# Smallest simulation cell for an ion impact

## Problem 1. The energy that stays in the cell

**Lecturer:** A slab is periodic in its two lateral directions and rests on a layer of fixed atoms. All other atoms are mobile and obey Newton's equations on a single potential energy surface; charge exchange and electronic excitation are not part of the model. No thermostat or friction acts. A projectile arrives from far away with kinetic energy $E_{\rm ion}$. Find the vibrational energy $E_{\rm dep}$ that the slab has gained once everything that leaves is far away.

### Solution

**Student:** No heat is removed, so the slab gains $E_{\rm ion}$, less whatever the fixed layer absorbs.

**Lecturer:** The power delivered to an atom is force times velocity. A fixed atom has zero velocity, so that layer absorbs nothing. But particles can leave and bonds can change. Before the impact the total energy is $U_0+E_0+E_{\rm ion}$, where $U_0$ is the potential energy at the local minimum about which the slab vibrates and $E_0$ is its vibrational energy. Afterwards the total is $U_1+E_1+E_{\rm out}$. Here $U_1$ is the sum of the potential minima of the remaining slab and of the departed fragments, and $E_1$ is the new vibrational energy of the slab. The term $E_{\rm out}$ is the translational and internal energy of everything that left, including a reflected projectile. With $\Delta U=U_1-U_0$, conservation of energy gives

$$E_{\rm dep}\equiv E_1-E_0=E_{\rm ion}-E_{\rm out}-\Delta U. \tag{1}$$

**Student:** Then $E_{\rm ion}$ is at least an upper limit.

**Lecturer:** It is one if $E_{\rm out}+\Delta U\ge0$. The energy $E_{\rm out}$ cannot be negative, but $\Delta U$ can: the impact may start a reaction that ends in a deeper minimum. If the released energy $-\Delta U$ exceeds $E_{\rm out}$, the slab retains more than the projectile brought. The cell therefore has to be sized with $E_{\rm dep}$.

## Problem 2. The kinetic share

**Lecturer:** Let $N$ mobile atoms vibrate about a minimum, with potential energy $\tfrac12\mathbf u^{\mathsf T}\Phi\,\mathbf u$ above that minimum. The vector $\mathbf u$ holds the $3N$ displacements, and the force-constant matrix $\Phi$ is positive definite. For a given vibrational energy $E$, find the time average of the kinetic energy $K$.

### Solution

**Student:** I object to the premise. A collision that breaks bonds cannot be described by a quadratic potential.

**Lecturer:** Equation (1) covers the collision, and it made no assumption about the shape of the potential. The harmonic premise applies to the interval before the impact and to the interval after the last rearrangement, each with its own minimum and its own $\Phi$.

Let $M$ be the diagonal mass matrix. The symmetric matrix $M^{-1/2}\Phi M^{-1/2}$ has $3N$ positive eigenvalues $\omega_j^2$. In its orthonormal eigenvectors, the mass-weighted displacement $M^{1/2}\mathbf u$ has components $q_j$, and the energy separates into modes:

$$E=\sum_{j=1}^{3N}\varepsilon_j,\qquad \varepsilon_j=\tfrac12\dot q_j^2+\tfrac12\omega_j^2q_j^2 .$$

**Student:** Three of those should be translations of the whole slab, with zero frequency.

**Lecturer:** Translating the mobile atoms stretches their bonds to the fixed layer. A positive definite $\Phi$ leaves no zero frequency, so all $3N$ modes oscillate. Each has a constant energy $\varepsilon_j$ and a phase $\varphi_j$:

$$q_j=\frac{\sqrt{2\varepsilon_j}}{\omega_j}\cos(\omega_jt+\varphi_j),\qquad \tfrac12\dot q_j^2=\frac{\varepsilon_j}{2}\left[1-\cos(2\omega_jt+2\varphi_j)\right].$$

Sum over the modes and average from $t=0$ to $t=\tau$:

$$\overline K_\tau=\frac E2-\sum_j\varepsilon_j\,\frac{\sin(2\omega_j\tau+2\varphi_j)-\sin2\varphi_j}{4\omega_j\tau}.$$

The magnitude of a difference of two sines is at most two. With $\omega_{\min}$ the lowest frequency, it follows that

$$\left|\overline K_\tau-\frac E2\right|\le\frac{E}{2\omega_{\min}\tau},\qquad \overline K\equiv\lim_{\tau\to\infty}\overline K_\tau=\frac E2. \tag{2}$$

On long-time average, half of the vibrational energy is kinetic and half is potential.

## Problem 3. A kick on one atom

**Student:** The projectile strikes one atom, and harmonic modes exchange no energy. I doubt that the factor one half survives such an uneven start.

**Lecturer:** Test it on two atoms moving along a line. Atom 1, of mass $2m$, is tied to a fixed wall by a spring of stiffness $2\kappa$. Atom 2, of mass $m$, is tied to atom 1 by a spring of stiffness $\kappa$. Both are at rest in equilibrium until atom 2 receives the velocity $v$ at $t=0$. Find the mean kinetic energy of each atom.

### Solution

**Student:** The energy is $E=\tfrac12mv^2$, and the equations of motion are

$$2m\ddot u_1=-2\kappa u_1+\kappa(u_2-u_1),\qquad m\ddot u_2=-\kappa(u_2-u_1).$$

With $\omega^2=\kappa/(2m)$, the solution that meets the initial conditions is

$$u_1=\frac{v}{3\omega}\left(\sin\omega t-\tfrac12\sin2\omega t\right),\qquad u_2=\frac{v}{3\omega}\left(2\sin\omega t+\tfrac12\sin2\omega t\right).$$

The velocities are $\dot u_1=\tfrac v3(\cos\omega t-\cos2\omega t)$ and $\dot u_2=\tfrac v3(2\cos\omega t+\cos2\omega t)$, so

$$K=m\dot u_1^2+\tfrac12m\dot u_2^2=E\left(\tfrac23\cos^2\omega t+\tfrac13\cos^22\omega t\right).$$

The modes hold $2E/3$ and $E/3$ and keep these shares. Over a period each squared cosine averages to $1/2$ and the product of the two different cosines to zero. Hence

$$\overline K_1=\tfrac29E,\qquad \overline K_2=\tfrac5{18}E .$$

Neither the modes nor the atoms share the energy equally, as I suspected.

**Lecturer:** Now add the two averages: $\tfrac4{18}E+\tfrac5{18}E=\tfrac12E$. Equation (2) holds mode by mode, so the total does not depend on how the energy is divided. It fixes the average over the cell and leaves the share of an individual atom open.

## Problem 4. The temperature rise

**Lecturer:** Define the instantaneous kinetic temperature as $\frac{2}{3Nk}K$, with $k$ the Boltzmann constant, and the temperature $T$ of the cell as its long-time average. The cell starts at $T_0$. Find the rise $\Delta T$ caused by one impact, first with $N$ unchanged and then with a loss of atoms. Also find the scatter of the instantaneous value in equilibrium.

### Solution

**Student:** The definition assigns $\tfrac32kT$ to each atom, so I get $\Delta T=2E_{\rm dep}/(3Nk)$.

**Lecturer:** That counts all the retained energy as kinetic. In Problem 3 this was true at $t=0$, but the average was half as large. By equation (2),

$$T=\frac{2\overline K}{3Nk}=\frac{E}{3Nk}.$$

Apply this before and after the impact and subtract:

$$\boxed{\Delta T=\frac{E_{\rm dep}}{3Nk}} \tag{3}$$

The masses and force constants have dropped out. A mobile adsorbed atom counts as much as a mobile substrate atom, and a change of the frequencies through impact damage leaves the result unchanged.

**Student:** But etching removes atoms, so $N$ is not the same before and after.

**Lecturer:** Let $N$ be the final count and $\nu$ the net number of mobile atoms lost; an embedded projectile contributes $-1$ to $\nu$. Then $E_0=3(N+\nu)kT_0$, and

$$\Delta T=\frac{E_0+E_{\rm dep}}{3Nk}-T_0=\frac{E_{\rm dep}+3\nu kT_0}{3Nk}. \tag{4}$$

Equation (3) keeps its form, with $3kT_0$ added to $E_{\rm dep}$ for each atom lost.

**Student:** I still would not call this a thermodynamic temperature. My two atoms never reached equilibrium.

**Lecturer:** For that reading we need a further premise: the final state follows the microcanonical distribution at energy $E$. Put $f=3N$. In the $2f$ variables $\dot q_j$ and $\omega_jq_j$, the energy surface is a sphere of radius $\sqrt{2E}$, so the enclosed phase volume $\Omega$ is proportional to $E^f$. With the convention $S=k\ln\Omega$ for the entropy, $1/T=\partial S/\partial E=fk/E$. This is the same temperature as before.

The same geometry gives the scatter. The volume of velocity space per unit kinetic energy is proportional to $K^{f/2-1}$, and the corresponding factor for the coordinates is $(E-K)^{f/2-1}$. The fraction $\xi=K/E$ therefore has the density

$$p(\xi)=\frac{\xi^{f/2-1}(1-\xi)^{f/2-1}}{B(f/2,f/2)},\qquad 0<\xi<1,$$

where $B$ is the beta function. Its mean is $1/2$ and its variance is

$$\frac{B(f/2+2,f/2)}{B(f/2,f/2)}-\frac14=\frac1{4(f+1)}.$$

The instantaneous kinetic temperature equals $2\xi T$, so its standard deviation is

$$\sigma_T=\frac{T}{\sqrt{3N+1}}. \tag{5}$$

Equation (5) needs the equilibrium premise; equations (3) and (4) do not.

## Problem 5. The smallest cell

**Lecturer:** The rise is to stay below a tolerance $\delta T$. For $E_{\rm dep}>0$ and an unchanged atom count, find the smallest $N$ for one impact. Then find the condition for a sequence of impacts that each deposit the same energy.

### Solution

**Student:** Equation (3) falls as $N$ grows, so $\Delta T<\delta T$ is equivalent to

$$\boxed{N>\frac{E_{\rm dep}}{3k\,\delta T}} \tag{6}$$

The inequality is strict, which makes the smallest integer

$$N_{\min}=\left\lfloor\frac{E_{\rm dep}}{3k\,\delta T}\right\rfloor+1 ,$$

with the brackets denoting the integer part. But I could meet this more cheaply by adding fixed atoms, or by waiting for the cell to cool between impacts.

**Lecturer:** Fixed atoms add no modes, so they do not enter $N$. Waiting changes nothing either, because the energy of the cell is constant between impacts. After $n$ impacts the vibrational energy has grown by $nE_{\rm dep}$, and the right side of inequality (6) is multiplied by $n$.

**Student:** Then I make the slab wider.

**Lecturer:** That lowers the rise for a given number of impacts. Suppose instead that the dose is prescribed, as $\eta$ ions per surface site. Let the slab have $L$ mobile layers of $N_s$ atoms each, with $N_s$ also the number of surface sites. Then $N=LN_s$ and $n=\eta N_s$, so the accumulated rise and the condition on it are

$$\Delta T=\frac{\eta E_{\rm dep}}{3kL},\qquad L>\frac{\eta E_{\rm dep}}{3k\,\delta T}. \tag{7}$$

The width cancels, since a wider slab receives proportionally more ions. At a prescribed dose the condition is one on depth.

## Problem 6. Quantised vibrations

**Student:** The $3k$ per atom came from Newton's equations. If the modes are quantised, the required cell might be smaller.

**Lecturer:** Decide that for a harmonic cell in thermal equilibrium before and after the impact, with the same atom count and the same spectrum in both states. Then write the condition for a Debye spectrum.

### Solution

**Student:** Above its zero-point energy, a mode has the mean energy $\langle\varepsilon\rangle=\hbar\omega/(e^x-1)$, with $x=\hbar\omega/(kT)$. Differentiation gives

$$\frac{d\langle\varepsilon\rangle}{dT}=k\left[\frac{x/2}{\sinh(x/2)}\right]^2 .$$

Since $\sinh y>y$ for $y>0$, this lies between zero and $k$.

**Lecturer:** So every mode takes up less energy per kelvin than its classical counterpart. Let $W(T)$ be the thermal energy per atom, which increases with $T$. The rise stays below $\delta T$ when $N[W(T_0+\delta T)-W(T_0)]>E_{\rm dep}$, that is, when

$$N>\frac{E_{\rm dep}}{3gk\,\delta T},\qquad g=\frac{W(T_0+\delta T)-W(T_0)}{3k\,\delta T}<1. \tag{8}$$

Quantisation raises the bound by the factor $1/g$. A Debye spectrum has $9\omega^2/\omega_D^3$ modes per atom and unit angular frequency, up to $\omega_D=k\theta_D/\hbar$, where $\theta_D$ is the Debye temperature. Integrating $\langle\varepsilon\rangle$ over it gives

$$W(T)=9kT\left(\frac{T}{\theta_D}\right)^3\int_0^{\theta_D/T}\frac{x^3\,dx}{e^x-1}. \tag{9}$$

Inequality (6) governs the cell that follows Newton's equations; inequality (8) governs the quantised one.

## Problem 7. Argon ions on chlorinated germanium

**Lecturer:** An Ar$^+$ ion of 30 eV strikes chlorinated germanium at 300 K, and the tolerance is 50 K. Model the substrate as a diamond lattice with its surface parallel to a cube face and an assumed cube edge of $a=$ 0.57 nm. The mobile block measures $s\times s\times s$ cubes, and we assume one chlorine atom on each atom of the top layer. As the design event, assume $E_{\rm out}+\Delta U=0$ and $\nu=0$, so that $E_{\rm dep}=E_{\rm ion}$. Find the smallest block. Then examine it for an etching event, for thermal scatter, for quantised vibrations and for repeated impacts.

### Solution

**Student:** One atom takes up $3k\,\delta T=$ 12.9 meV over the permitted rise. Inequality (6) demands more than 2320.9 atoms, so $N_{\min}$ is 2321.

A cube of the diamond lattice holds eight atoms, in four layers of two parallel to the surface. The block has $4s$ germanium layers and one chlorine layer, each with $2s^2$ atoms:

$$N=2s^2(4s+1)=8s^3+2s^2 .$$

For $s=$ 6 there are 1800 mobile atoms and the rise is 64.5 K, above the tolerance. For $s=$ 7 there are 2842 and the rise is 40.8 K, below it. The same steps for a looser and a tighter tolerance complete this table.

| $\delta T$ (K) | $N_{\min}$ | smallest $s$ | $N$ of the block | edge $sa$ (nm) | $\Delta T$ (K) |
|---|---|---|---|---|---|
| 100 | 1161 | 6 | 1800 | 3.42 | 64.5 |
| 50 | 2321 | 7 | 2842 | 3.99 | 40.8 |
| 10 | 11605 | 12 | 14112 | 6.84 | 8.22 |

But an event that etches carries energy away. The next smaller block might then meet the tolerance of 50 K.

**Lecturer:** Take an assumed event in which the argon leaves with 3 eV and one GeCl$_2$ fragment leaves with 1 eV, while $\Delta U$ is 2 eV. Equation (1) gives $E_{\rm dep}=$ 24.0 eV. This assumed event removes $\nu=$ 3 atoms, which adds $3\nu kT_0=$ 0.233 eV in equation (4). The chosen block then warms by 33.0 K. The next smaller one warms by 52.2 K and still fails.

**Student:** And if a reaction releases energy instead?

**Lecturer:** With its atom count unchanged, the chosen block meets the tolerance as long as $E_{\rm dep}$ is below $3Nk\,\delta T=$ 36.7 eV. The released energy may thus exceed $E_{\rm out}$ by anything less than 6.74 eV.

**Student:** In so small a cell the rise could be lost in the thermal scatter.

**Lecturer:** After the design event the temperature is 341 K. If the cell is in equilibrium, equation (5) gives a standard deviation of 3.69 K, less than a tenth of the rise.

**Student:** The compiled Debye temperature of germanium is 373 K (Råsander 2015), above both our initial and our final temperature. Quantisation could spoil the choice.

**Lecturer:** Give all mobile atoms, chlorine included, a Debye spectrum with that value. Between 300 K and 350 K, equations (8) and (9) give $g=$ 0.937. The bound for this quantised model is 2478 atoms, which the chosen block exceeds.

**Student:** That leaves repeated impacts.

**Lecturer:** A second design event brings the accumulated rise to 81.7 K, beyond the tolerance. For a dose of one ion per surface site, the condition (7) requires 2321 mobile layers. One of them is chlorine, and the germanium layers are $a/4$ apart, so the mobile germanium would have to be 331 nm deep, whatever its width.

How large must the cubic block be for each of these events? The plot shows the classical rise from equations (3) and (4) for ions of 30 eV and $T_0=$ 300 K, with $s$ treated as continuous in the initial atom count $8s^3+2s^2$. The curves for one design event and for one etching event both cross the tolerance of 50 K between $s=$ 6 and $s=$ 7, so they select the same block, whereas two design events require $s=$ 9.

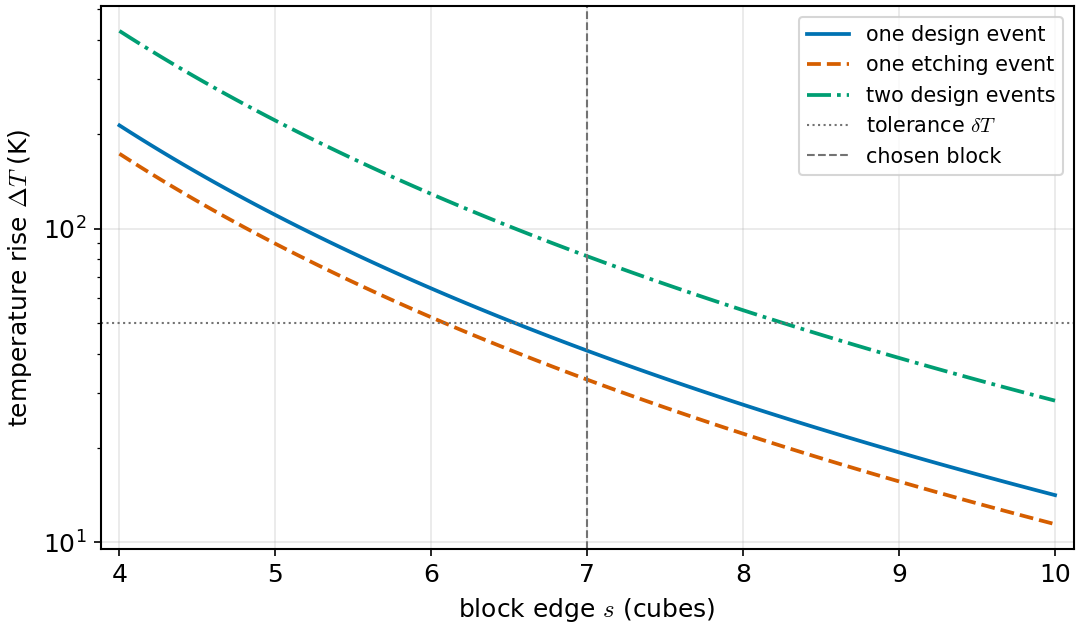

For a single impact that leaves 30 eV in a classical harmonic cell, with the atom count unchanged and without heat removal, a rise below 50 K requires at least 2321 mobile atoms. In our model of chlorinated germanium, the smallest cubic block that provides them has an edge of 3.99 nm, holds 2744 germanium and 98 chlorine atoms, and warms by 40.8 K.